\section*{Sharp cutoff of a point dopant in $k$ space: density, central potential and total charge}

\subsection*{Question}

I am setting up a device simulation with randomly placed dopants: boron in silicon at 10¹⁸~cm$^{-3}$. Each ion starts as a point charge. To get its long-range part I keep the Fourier components with wave number below a screening cutoff $k_c$, and I set $k_c=2N^{1/3}$, where $N$ is the doping density.

The density I obtain changes sign at some distance from the ion. When I integrate it over larger and larger spheres, the enclosed charge keeps oscillating. So I have three questions:

\begin{enumerate}
\item What is the closed form of the density?
\item How deep is the potential at the ion in a uniform medium without mobile charge?
\item Does the filtered ion still carry one elementary charge?
\end{enumerate}

\subsection*{Answer}

With $u=k_c r$, the filtered number density $\nu$ and the central potential are
\begin{equation}
\nu(r)=\frac{k_c^3}{2\pi^2}\,\frac{\sin u-u\cos u}{u^3},
\qquad
\phi(0)=\frac{q\,k_c}{2\pi^2\varepsilon}.
\label{eq:result}
\end{equation}
The ion keeps its full charge $q$ as the $k=0$ component of its charge density. The oscillation you see comes from the sharp edge of the sphere you integrate over, combined with the sharp edge of the filter. The derivation follows.

\paragraph{Premises and conventions.}
\begin{itemize}
\item One immobile ion of charge $q$ sits at the origin of an infinite medium with uniform permittivity $\varepsilon$. There is no mobile charge.
\item SI units are used. The Fourier convention is
\begin{equation}
f(\mathbf r)=\int\!\frac{d^3k}{(2\pi)^3}\,\tilde f(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r},
\qquad
\tilde f(\mathbf k)=\int\! d^3r\, f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}.
\end{equation}
\item The long-range part of a function consists of its components with $|\mathbf k|<k_c$, kept with unchanged weight. All others are set to zero.
\item The potential vanishes at infinity.
\end{itemize}

\paragraph{Step 1: the density.}
The point dopant has number density $\delta^3(\mathbf r)$, whose transform equals 1 for every $\mathbf k$. After the cutoff,
\begin{equation}
\nu(r)=\int_{|\mathbf k|<k_c}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}.
\label{eq:ball}
\end{equation}
Take the polar axis along $\mathbf r$ and let $\mu$ be the cosine of the polar angle. The integral over directions is
\begin{equation}
2\pi\int_{-1}^{1}e^{ikr\mu}\,d\mu=4\pi\,\frac{\sin kr}{kr}.
\label{eq:angle}
\end{equation}
With the radial weight $k^2\,dk$ this leaves
\begin{equation}
\nu(r)=\frac{1}{2\pi^2 r}\int_0^{k_c}k\sin(kr)\,dk .
\end{equation}
Integration by parts gives
\begin{equation}
\int_0^{k_c}k\sin(kr)\,dk
=-\frac{k_c\cos k_c r}{r}+\frac{\sin k_c r}{r^2}
=\frac{\sin u-u\cos u}{r^2}.
\end{equation}
Dividing by $2\pi^2 r$ and writing $r=u/k_c$ yields the density in \eqref{eq:result}.

At the centre, $\sin u-u\cos u=u^3/3+O(u^5)$, so
\begin{equation}
\nu(0)=\frac{k_c^3}{6\pi^2}.
\label{eq:peak}
\end{equation}
This agrees with \eqref{eq:ball} at $r=0$, which is the volume $4\pi k_c^3/3$ of the ball divided by $(2\pi)^3$.

\paragraph{Step 2: where the density changes sign.}
The sign of $\nu$ is the sign of $g(u)=\sin u-u\cos u$. Here $g(0)=0$ and $g'(u)=u\sin u$. Hence $g$ rises on $(0,\pi)$ to $g(\pi)=\pi$, then falls on $(\pi,2\pi)$ to $g(2\pi)=-2\pi$. The first zero $u_1>0$ therefore lies between $\pi$ and $2\pi$, and it solves $\tan u_1=u_1$. Numerically, $u_1=$ 4.4934. Just beyond it the filtered number density is negative. That follows from the filter and is no error in your code.

\paragraph{Step 3: the potential.}
Poisson's equation is $-\varepsilon\nabla^2\phi=q\nu$. In Fourier space it reads $\varepsilon k^2\tilde\phi=q\tilde\nu$, so $\tilde\phi=q/(\varepsilon k^2)$ inside the ball and zero outside. The factor $1/k^2$ is integrable at $k=0$, because the volume element contributes $k^2\,dk$. Using \eqref{eq:angle} again,
\begin{equation}
\phi(r)=\frac{q}{2\pi^2\varepsilon}\int_0^{k_c}\frac{\sin kr}{kr}\,dk
=\frac{q}{2\pi^2\varepsilon\, r}\,\mathrm{Si}(k_c r),
\qquad
\mathrm{Si}(u)=\int_0^u\frac{\sin t}{t}\,dt .
\label{eq:phi}
\end{equation}

To check this by differentiation, note that a radial function obeys $\nabla^2\phi=(r\phi)''/r$. Since $\dfrac{d}{dr}\mathrm{Si}(k_c r)=\dfrac{\sin k_c r}{r}$,
\begin{equation}
-\varepsilon\,\frac{(r\phi)''}{r}
=-\frac{q}{2\pi^2 r}\,\frac{d}{dr}\!\left(\frac{\sin k_c r}{r}\right)
=q\,\frac{\sin u-u\cos u}{2\pi^2r^3}
=q\,\nu(r).
\end{equation}
This holds for $r>0$, and by continuity also at $r=0$, since both $\phi$ and $\nu$ are Fourier integrals over a bounded ball and hence smooth.

The boundary condition holds too. Dirichlet's integral gives $\mathrm{Si}(u)\to\pi/2$ as $u\to\infty$, so $\mathrm{Si}$ is bounded and $\phi\to0$. A second solution that vanishes at infinity would differ from this one by a harmonic function that vanishes at infinity. By the maximum principle that difference is zero, so \eqref{eq:phi} is the potential.

\paragraph{Step 4: the central value.}
As $r\to0$ the integrand $\sin(kr)/(kr)$ tends to 1 uniformly on $0\le k\le k_c$. The integral becomes $k_c$, and
\begin{equation}
\phi(0)=\frac{q\,k_c}{2\pi^2\varepsilon}.
\label{eq:centre}
\end{equation}
Because $|\sin x/x|\le1$, \eqref{eq:phi} also shows $|\phi(r)|\le|\phi(0)|$: the centre is the deepest point.

Coulomb's law gives the same value without Fourier space. A shell of radius $r$ contributes $q\,\nu(r)\,4\pi r^2dr/(4\pi\varepsilon r)$ to the potential at the centre. Adding shells out to $u=U$ gives
\begin{equation}
\frac{q\,k_c}{2\pi^2\varepsilon}\int_0^{U}\frac{\sin u-u\cos u}{u^2}\,du
=\frac{q\,k_c}{2\pi^2\varepsilon}\left[-\frac{\sin u}{u}\right]_0^{U}
=\frac{q\,k_c}{2\pi^2\varepsilon}\left(1-\frac{\sin U}{U}\right),
\end{equation}
which tends to \eqref{eq:centre} as $U\to\infty$.

\paragraph{Step 5: what was removed.}
At large distance $\mathrm{Si}\to\pi/2$ gives $r\phi(r)\to q/(4\pi\varepsilon)$, the Coulomb tail of the full charge. The discarded short-range part is
\begin{equation}
\phi_{\mathrm s}(r)=\frac{q}{4\pi\varepsilon r}\left[1-\frac{2}{\pi}\,\mathrm{Si}(k_c r)\right].
\end{equation}
Near the ion it behaves as $q/(4\pi\varepsilon r)-\phi(0)$, up to terms that vanish with $r$. The whole divergence of the point charge thus sits in $\phi_{\mathrm s}$.

\paragraph{Step 6: the total charge.}
The charge inside a sphere of radius $R=U/k_c$ is
\begin{equation}
Q(R)=q\int_0^R4\pi r^2\nu(r)\,dr
=\frac{2q}{\pi}\int_0^{U}\left(\frac{\sin u}{u}-\cos u\right)du
=\frac{2q}{\pi}\left[\mathrm{Si}(U)-\sin U\right].
\label{eq:Q}
\end{equation}
The first term tends to $q$. The second oscillates with constant amplitude $2q/\pi$, so $Q(R)$ has no limit. This is what your integration shows. The field $Q(r)/(4\pi\varepsilon r^2)$ from Gauss's law still vanishes at infinity, because $Q$ is bounded.

Step 6 is illustrated by the enclosed charge $Q(R)/q$ of \eqref{eq:Q}, plotted with its first term against the scaled radius $U=k_cR$, so that the curves hold for any cutoff $k_c$. The first term settles towards the full charge, while $Q(R)$ keeps swinging above and below it.

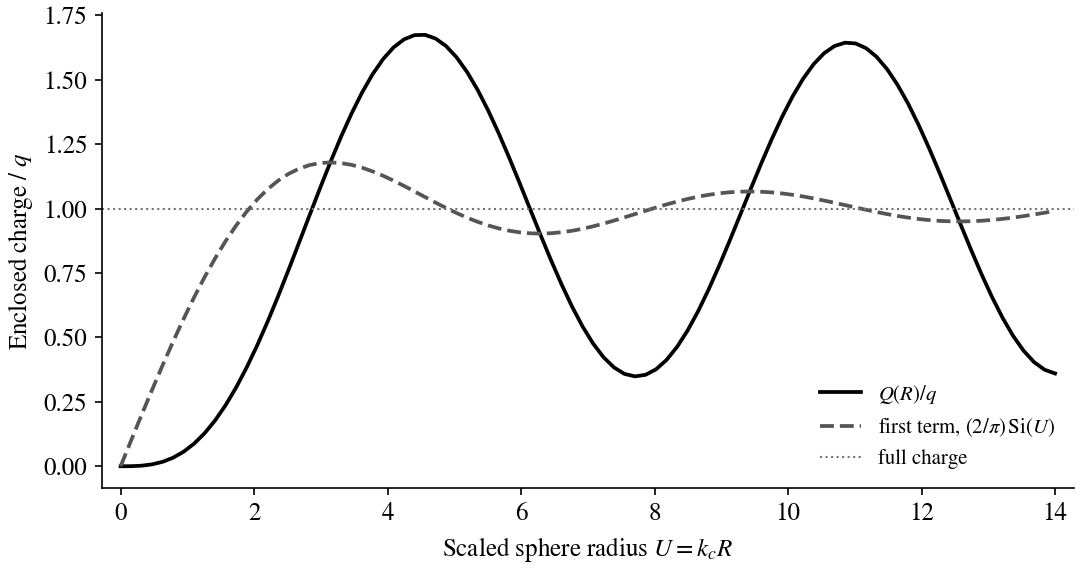

A smooth edge removes the oscillation. Weight the integrand with $e^{-\eta u}$, $\eta>0$, and integrate over all $u$. The two integrals needed are
\begin{equation}
\int_0^\infty e^{-\eta u}\cos u\,du=\frac{\eta}{1+\eta^2},
\qquad
\int_0^\infty e^{-\eta u}\,\frac{\sin u}{u}\,du=\arctan\frac1\eta .
\end{equation}
The second follows because its derivative with respect to $\eta$ is $-\int_0^\infty e^{-\eta u}\sin u\,du=-1/(1+\eta^2)$ and it vanishes as $\eta\to\infty$. The weighted charge is therefore
\begin{equation}
Q_\eta=\frac{2q}{\pi}\left[\arctan\frac1\eta-\frac{\eta}{1+\eta^2}\right]\;\longrightarrow\; q
\qquad(\eta\to0^+),
\end{equation}
in agreement with $\tilde\nu(0)=1$.

In a periodic simulation box of volume $V$ the statement is simpler. There the filtered density is $V^{-1}\sum_{|\mathbf k|<k_c}e^{i\mathbf k\cdot\mathbf r}$ over the wave vectors of the box. Every term with $\mathbf k\neq0$ integrates to zero over the box, and the term $\mathbf k=0$ integrates to 1. Integrate over the box instead of over spheres, and each dopant counts as one.

\paragraph{Your boron case.}
Take the boron acceptor as ionised, so $q=-e$. The static relative permittivity of silicon is 11.7 at 300~K (compiled value, Ioffe Institute). For $N=$ 10¹⁸~cm$^{-3}$ the choice $k_c=2N^{1/3}$ gives $k_c=$ 0.200~nm$^{-1}$, and \eqref{eq:centre} gives
\begin{center}
$\phi(0)=$ −15.7~mV.
\end{center}
The potential energy of a hole at the ion is $e\phi(0)=$ −15.7~meV. It is a well whose depth is smaller than $k_BT=$ 25.9~meV.

The other quantities follow from the same inputs:
\begin{itemize}
\item The peak density \eqref{eq:peak} is 1.35 × 10¹⁷~cm$^{-3}$. Since $k_c^3=8N$, it equals $4N/(3\pi^2)$, which is less than $N$.
\item The density first changes sign at $r_1=u_1/k_c=$ 22.5~nm. By \eqref{eq:Q}, the sphere out to $r_1$ holds 1.68 times the ion's charge, and the negative shell beyond it lowers this again.
\item At $r=N^{-1/3}=$ 10~nm, where $u=2$, the filtered potential is −12.6~mV, against −12.3~mV for the point charge.
\end{itemize}
These values belong to a single ion in the uniform medium without mobile holes. Under the same premises Poisson's equation is linear, so the potentials of several ions add.